The B97 power series and its constraints

The B97 form multiplies each term of the local spin-density (LSD) energy by a polynomial in a bounded gradient variable. At fixed density the energy is then linear in the polynomial coefficients, and the limits of the exchange factor are linear conditions on them. PBE and B86a exchange are first-order members of the family, and a fit to atomisation energies is a linear least-squares problem.

1. Premises and conventions

We use hartree atomic units unless another unit is named. The spin densities are ρ↑ and ρ↓, σ labels either spin, and ρ = ρ↑ + ρ↓.

P1. The spins are collinear. The densities are differentiable almost everywhere, and their LSD energy integrals converge absolutely. Orbitals and densities are held fixed while coefficients are varied.

P2. For an unpolarised density, exchange has the generalised-gradient form

E_x[ρ] = −(3/4)(3/π)^(1/3) ∫ ρ^(4/3) F_x(s) d³r,  s = |∇ρ| / [2(3π²)^(1/3) ρ^(4/3)],  (1)

where F_x is the enhancement factor and F_x = 1 gives the uniform-gas expression. Polarised densities follow from the spin-scaling relation

E_x[ρ↑, ρ↓] = (1/2) E_x[2ρ↑] + (1/2) E_x[2ρ↓].  (2)

P3. The correlation energy per volume of the uniform gas is a given function e_c(ρ↑, ρ↓), symmetric in its arguments, with e_c(0, 0) = 0.

P4. The scale parameters γ introduced below are positive and are chosen before the fit.

2. Exchange, one spin at a time

Insert 2ρ_σ into (1) and use (2). The prefactor gains a factor (1/2)·2^(4/3) = 2^(1/3), so

E_x = Σ_σ ∫ e_xσ F_x(s_σ) d³r,  e_xσ = −C_x ρ_σ^(4/3),  (3)

with C_x = (3/2)(3/(4π))^(1/3) = 0.9305. Here s_σ is s evaluated for the density 2ρ_σ. B97 uses instead the variable x_σ = |∇ρ_σ|/ρ_σ^(4/3). Doubling the density multiplies the numerator of s by 2 and its denominator by 2^(4/3), which gives s_σ = x_σ/[2(6π²)^(1/3)]. Hence

x_σ² = K s_σ²,  K = 4(6π²)^(2/3) = 60.77.  (4)

Under the scaling ρ_σ(r) → ℓ³ρ_σ(ℓr), both |∇ρ_σ| and ρ_σ^(4/3) gain a factor ℓ⁴, so x_σ keeps its value at corresponding points. The volume element supplies ℓ⁻³. The energy (3) is therefore multiplied by ℓ, whatever function F_x we choose.

3. The Stoll partition of correlation

The function e_c is not a sum over spins. The Stoll partition defines the same-spin part as the correlation that each spin density would have alone, and the opposite-spin part as the remainder:

e_cσσ = e_c(ρ_σ, 0),
e_c↑↓ = e_c(ρ↑, ρ↓) − e_c(ρ↑, 0) − e_c(ρ↓, 0).  (5)

The three pieces add up to e_c by construction. If ρ↓ vanishes everywhere, P3 gives e_c↑↓ = 0, so a one-electron density has no opposite-spin correlation. Its same-spin term e_c(ρ↑, 0) remains.

4. The power series

For each of the three channels (exchange, same-spin correlation, opposite-spin correlation) define

u = γx²/(1 + γx²),  g(u) = Σ cᵢ uⁱ,  i = 0, …, n.  (6)

With z = γx² we have du/dz = 1/(1 + z)² > 0. Thus u rises monotonically from 0 at x = 0, through 1/2 at γx² = 1, towards 1 as x → ∞.

A factor that is continuous in x and has a finite limit at infinity becomes a continuous function of u on the closed interval from 0 to 1. By the Weierstrass approximation theorem, polynomials in u approximate it uniformly to any chosen accuracy. Conversely, |g| ≤ Σ|cᵢ|, so a finite series cannot follow a factor that grows without bound.

The B97 energy is

E_xc = Σ_σ ∫ e_xσ g_x(u_xσ) d³r + Σ_σ ∫ e_cσσ g_ss(u_ssσ) d³r + ∫ e_c↑↓ g_os(u_os) d³r.  (7)

The exchange (x) and same-spin (ss) terms use x_σ² in (6). The opposite-spin (os) term uses the mean (x↑² + x↓²)/2. Each channel has its own coefficients and its own γ. The defining choices of B97 are n = 2, γ_x = 0.004, γ_ss = 0.2 and γ_os = 0.006. Comparison of (7) with (3) shows that g_x is the enhancement factor F_x.

5. Linearity at fixed density

Let k label the channel and e_k its LSD energy density. The sum in (6) is finite, so it can be taken outside the integrals in (7):

E = E_rest + Σ_k Σ_i c_ki I_ki,  I_ki = ∫ e_k u_kⁱ d³r.  (8)

A sum over spins is included in I_ki for the exchange and same-spin channels. E_rest collects the kinetic, external, Hartree and nuclear repulsion energies.

By P1 and P4, neither E_rest nor any I_ki depends on the coefficients. The integrals exist because 0 ≤ u ≤ 1. Equation (8) is therefore linear in the coefficients, with ∂E/∂c_ki = I_ki, and one evaluation of the integrals per system serves for every coefficient set. Both premises are used here: γ sits inside u, and orbitals re-optimised for each coefficient set would make the integrals depend on that set.

A global hybrid adds a·E_x^F to (8), where E_x^F is the Fock exchange energy of the fixed orbitals. The fraction a is one more linear coefficient.

6. Constraints

The form (6) does not by itself enforce any limit. Each limit that we require becomes a condition on the coefficients. From here on, cᵢ and γ without a channel label belong to exchange.

Uniform gas. For constant densities x = 0, so u = 0 and g = c₀. Recovering the uniform-gas exchange energy requires

c₀ = 1.  (9)

In a hybrid, the Fock term of the uniform gas equals its LSD exchange energy, and the condition becomes c₀ + a = 1. We set a = 0 in what follows.

For correlation, the fully polarised gas has no opposite-spin term, so recovering its correlation energy requires c_ss,0 = 1. A gas with e_c↑↓ ≠ 0 then requires c_os,0 = 1. Requiring zero correlation energy for one chosen one-electron density adds the linear condition Σ_i c_ss,i I_ss,i = 0, with the integrals evaluated for that density.

Small gradients. For z < 1 we have u = z − z² + …, and u² = z² + …. With z = γKs² from (4),

F_x = c₀ + c₁γK s² + (c₂ − c₁)γ²K² s⁴ + ….  (10)

Terms with i ≥ 2 start at s⁴ or higher. If we prescribe F_x = 1 + μs² + …, matching the s² term gives

c₁ = μ/(Kγ) = μ/(60.77 γ).  (11)

The gradient coefficient μ thus fixes the product c₁γ, and values of c₁ that belong to different γ must be compared through that product.

Large gradients. As s → ∞, every power of u tends to 1, so

F_x(∞) = Σ cᵢ.  (12)

Lieb–Oxford bound. Applied to a Slater determinant, the Lieb–Oxford inequality states that E_x ≥ −C_LO ∫ρ^(4/3) d³r. We take the admissible constant C_LO = 1.679. Suppose that F_x ≤ F_max for all s, with F_max positive. Since ρ↑^(4/3) + ρ↓^(4/3) ≤ ρ^(4/3), equation (3) gives E_x ≥ −C_x F_max ∫ρ^(4/3) d³r. A sufficient condition for the exchange energy to obey the bound for every density is therefore

g_x(u) ≤ C_LO/C_x = 1.804 for 0 ≤ u ≤ 1.  (13)

For n = 1 and c₁ ≥ 0, the maximum lies at u = 1, and (13) reduces to an upper limit on the sum (12). For n = 2 with c₂ < 0 and 0 < c₁ < 2|c₂|, the derivative c₁ + 2c₂u vanishes inside the interval. The maximum is then c₀ − c₁²/(4c₂), and this value must be tested in place of the sum.

7. PBE and B86a as first-order series

PBE exchange is defined by F_x = 1 + κ − κ/(1 + μs²/κ), with κ = 0.804 and μ = 0.21951. Putting the last two terms over a common denominator gives

F_x = 1 + κ (μs²/κ)/(1 + μs²/κ).

With s² = x²/K this is (6) for n = 1, with

c₀ = 1,  c₁ = κ = 0.804,  γ = γ_P = μ/(Kκ) = 0.00449.  (14)

These values satisfy (9) and (11). The limit (12) is 1 + κ = 1.804, which meets (13).

B86a exchange is defined by subtracting β Σ_σ ∫ ρ_σ^(4/3) x_σ²/(1 + γx_σ²) d³r from the LSD exchange energy, with β = 0.0036 and γ = 0.004. The fraction in the integrand equals u/γ. Factoring out e_xσ gives

c₀ = 1,  c₁ = β/(C_x γ) = 0.967.  (15)

By (11) its gradient coefficient is μ = Kβ/C_x = 0.235. By (12) its limit is 1.967, which exceeds the ceiling in (13). The two functionals have the same form and differ in the pair (c₁, γ).

The enhancement factor F_x is plotted against s for PBE and B86a, with the coefficients (14) and (15). Both curves start from the uniform-gas value 1 and stay close at small s, where their gradient coefficients are similar. PBE levels off just under the ceiling (13), whereas B86a crosses it at s = 4.5 and tends to 1.967.

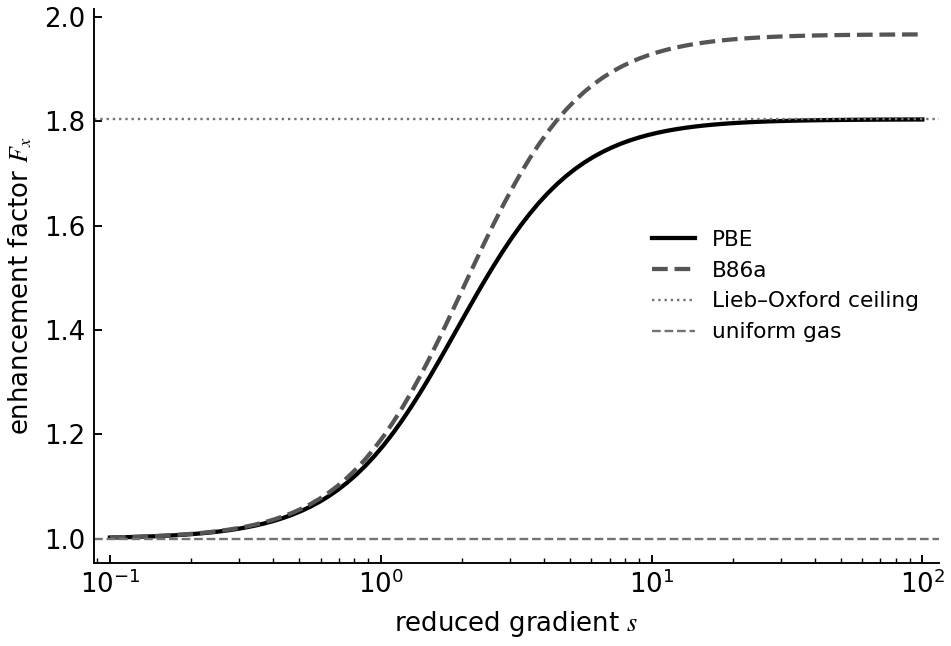

The order of the series depends on the choice of γ. Let u be built with some γ, let u_P be built with γ_P, and put q = γ_P/γ. Inverting (6) gives γx² = u/(1 − u), so u_P = qu/[1 + (q − 1)u]. For |q − 1| < 1 the geometric series converges uniformly on 0 ≤ u ≤ 1, and PBE exchange has the coefficients

c₀ = 1,  cᵢ = κq(1 − q)^(i−1) for i ≥ 1.  (16)

The first of these, c₁ = κq, equals μ/(Kγ), and the terms with i ≥ 1 sum to κ. Conditions (11) and (12) thus return the same μ and F_x(∞) for each such γ.

8. Fitting to atomisation energies

Define the atomisation energy D_m of molecule m as the energy of its separated atoms minus the energy of the molecule. Taking this difference in (8), and collecting all terms that are not fitted in D_m⁰, gives

D_m = D_m⁰ + Σ_i A_mi cᵢ,  A_mi = Σ_atoms Iᵢ(atom) − Iᵢ(molecule m).  (17)

Given target energies D_m^ref, put y_m = D_m^ref − D_m⁰. We minimise |Ac − y|² subject to the chosen conditions, written as Bc = d. For n = 2, conditions (9), (11) and (12) give the rows (1, 0, 0), (0, 1, 0) and (1, 1, 1) of B. Their entries in d are 1, μ/(Kγ) and the prescribed F_x(∞).

Making (1/2)|Ac − y|² + λᵀ(Bc − d) stationary with respect to c and the Lagrange multipliers λ gives

AᵀA c + Bᵀλ = Aᵀy,  Bc = d.  (18)

To see that a solution is a minimum, take any other admissible vector c + δ, so that Bδ = 0. The cross term in the squared residual is 2δᵀAᵀ(Ac − y) = −2(Bδ)ᵀλ = 0. Hence

|A(c + δ) − y|² = |Ac − y|² + |Aδ|².

The minimum is unique if no non-zero δ satisfies both Aδ = 0 and Bδ = 0.

9. Numerical illustration: model H₂, N₂ and CO

We fit a second-order exchange series with γ = 0.004 to three model molecules. All density shapes, electron numbers, exponents and bond lengths below are assumed, so the results belong to the model. The targets are synthetic: they are the atomisation energies that the same densities give with PBE exchange and with all other terms unchanged. D_m⁰ then cancels, and y_m is the PBE exchange contribution, A_m0 + κA_m1 with A_m1 evaluated at γ_P.

Atoms. We assume valence densities ρ_σ = (N_σζ³/π) exp(−2ζr). The electron numbers (N↑, N↓) are (1, 0) for H, (3, 1) for C, (4, 1) for N and (4, 2) for O. The assumed exponents ζ are 1.0, 0.9, 1.1 and 1.3 bohr⁻¹, in the same order. With t = 2ζr we have x_σ² = 4(π/N_σ)^(2/3) exp(2t/3), and each occupied spin channel contributes

Iᵢ = −[C_x N_σ^(4/3) ζ/(2π^(1/3))] ∫ t² exp(−4t/3) uⁱ dt,  t from 0 to ∞.  (19)

Molecules. Let r₁ and r₂ be the distances to two nuclei a distance R apart. Put ξ = (r₁ + r₂)/R and η = (r₁ − r₂)/R, so that the volume element is (πR³/4)(ξ² − η²) dξ dη, with ξ ≥ 1 and −1 ≤ η ≤ 1. For both spins we assume

ρ_σ = [N_σζ³/(πS)] exp[−p(ξ − 1)],  p = ζR,  S = 1 + p + p²/3,

which integrates to N_σ. We take N_σ = 1 for H₂ and N_σ = 5 for N₂ and CO, with an assumed common exponent ζ = 1.2 bohr⁻¹. The assumed bond lengths are 1.4, 2.0 and 2.1 bohr for H₂, N₂ and CO.

The law of cosines gives |∇(r₁ + r₂)|² = 4(ξ² − 1)/(ξ² − η²). Therefore u = b/(w² − η²), where b = 4γζ²(ξ² − 1)ρ_σ^(−2/3) and w² = ξ² + b. Summing over the two spins,

Iᵢ = −(π/2) C_x R³ ∫ ρ_σ^(4/3) Wᵢ dξ,  ξ from 1 to ∞,  (20)

where Wᵢ is the integral of (ξ² − η²)uⁱ over η. Writing ξ² − η² = (w² − η²) − b gives

W₀ = 2ξ² − 2/3,  W₁ = b(2 − bL),  W₂ = b²(L − bM).

Here L = (2/w) artanh(1/w) and M = 1/[w²(w² − 1)] + L/(2w²) are the integrals of 1/(w² − η²) and of its square.

Numerical quadrature of (19) and (20) gives the matrix and the targets, in eV:

Model | A_m0 | A_m1 | A_m2 | y_m
H₂ | 0.8791 | 0.0409 | 0.0675 | 0.9091
N₂ | 4.7580 | -2.2130 | -0.5209 | 2.8148
CO | 2.1258 | -2.8339 | -0.6390 | -0.3653

We solve (18) three times. Fit 1 imposes c₀ = 1. Fit 2 adds (11) with the PBE value of μ. Fit 3 also imposes F_x(∞) = 1 + κ, which leaves no free coefficient. The last column is the root-mean-square residual over the three molecules.

Fit | c₁ | c₂ | μ | F_x(∞) | residual in meV
1 | 0.9021 | -0.1023 | 0.2193 | 1.7998 | 0.0085
2 | 0.9030 | -0.1063 | 0.2195 | 1.7968 | 0.14
3 | 0.9030 | -0.0990 | 0.2195 | 1.8040 | 3.5

The residual grows from fit 1 to fit 3, as each added condition shrinks the set over which we minimise. All three residuals come from truncating the series. Here q = 1.123, so the infinite series (16), which begins with c₁ = 0.9030 and c₂ = -0.1112, converges and reproduces the targets.

The columns A_m1 and A_m2 are nearly parallel: the cosine of the angle between them is 0.9973. To find how errors in the targets affect fit 1, let Ã consist of these two columns and put G = ÃᵀÃ. A change δy shifts (c₁, c₂) by G⁻¹Ãᵀδy, and hence shifts F_x(∞) by (1, 1)G⁻¹Ãᵀδy. By the Cauchy–Schwarz inequality, the largest shift at given |δy| is

|δF_x(∞)| = |δy| √[(1, 1) G⁻¹ (1, 1)ᵀ].

For |δy| = 10 meV this is 0.13 in the model. When (12) is imposed as a row of B, the same change in the targets leaves F_x(∞) at its prescribed value.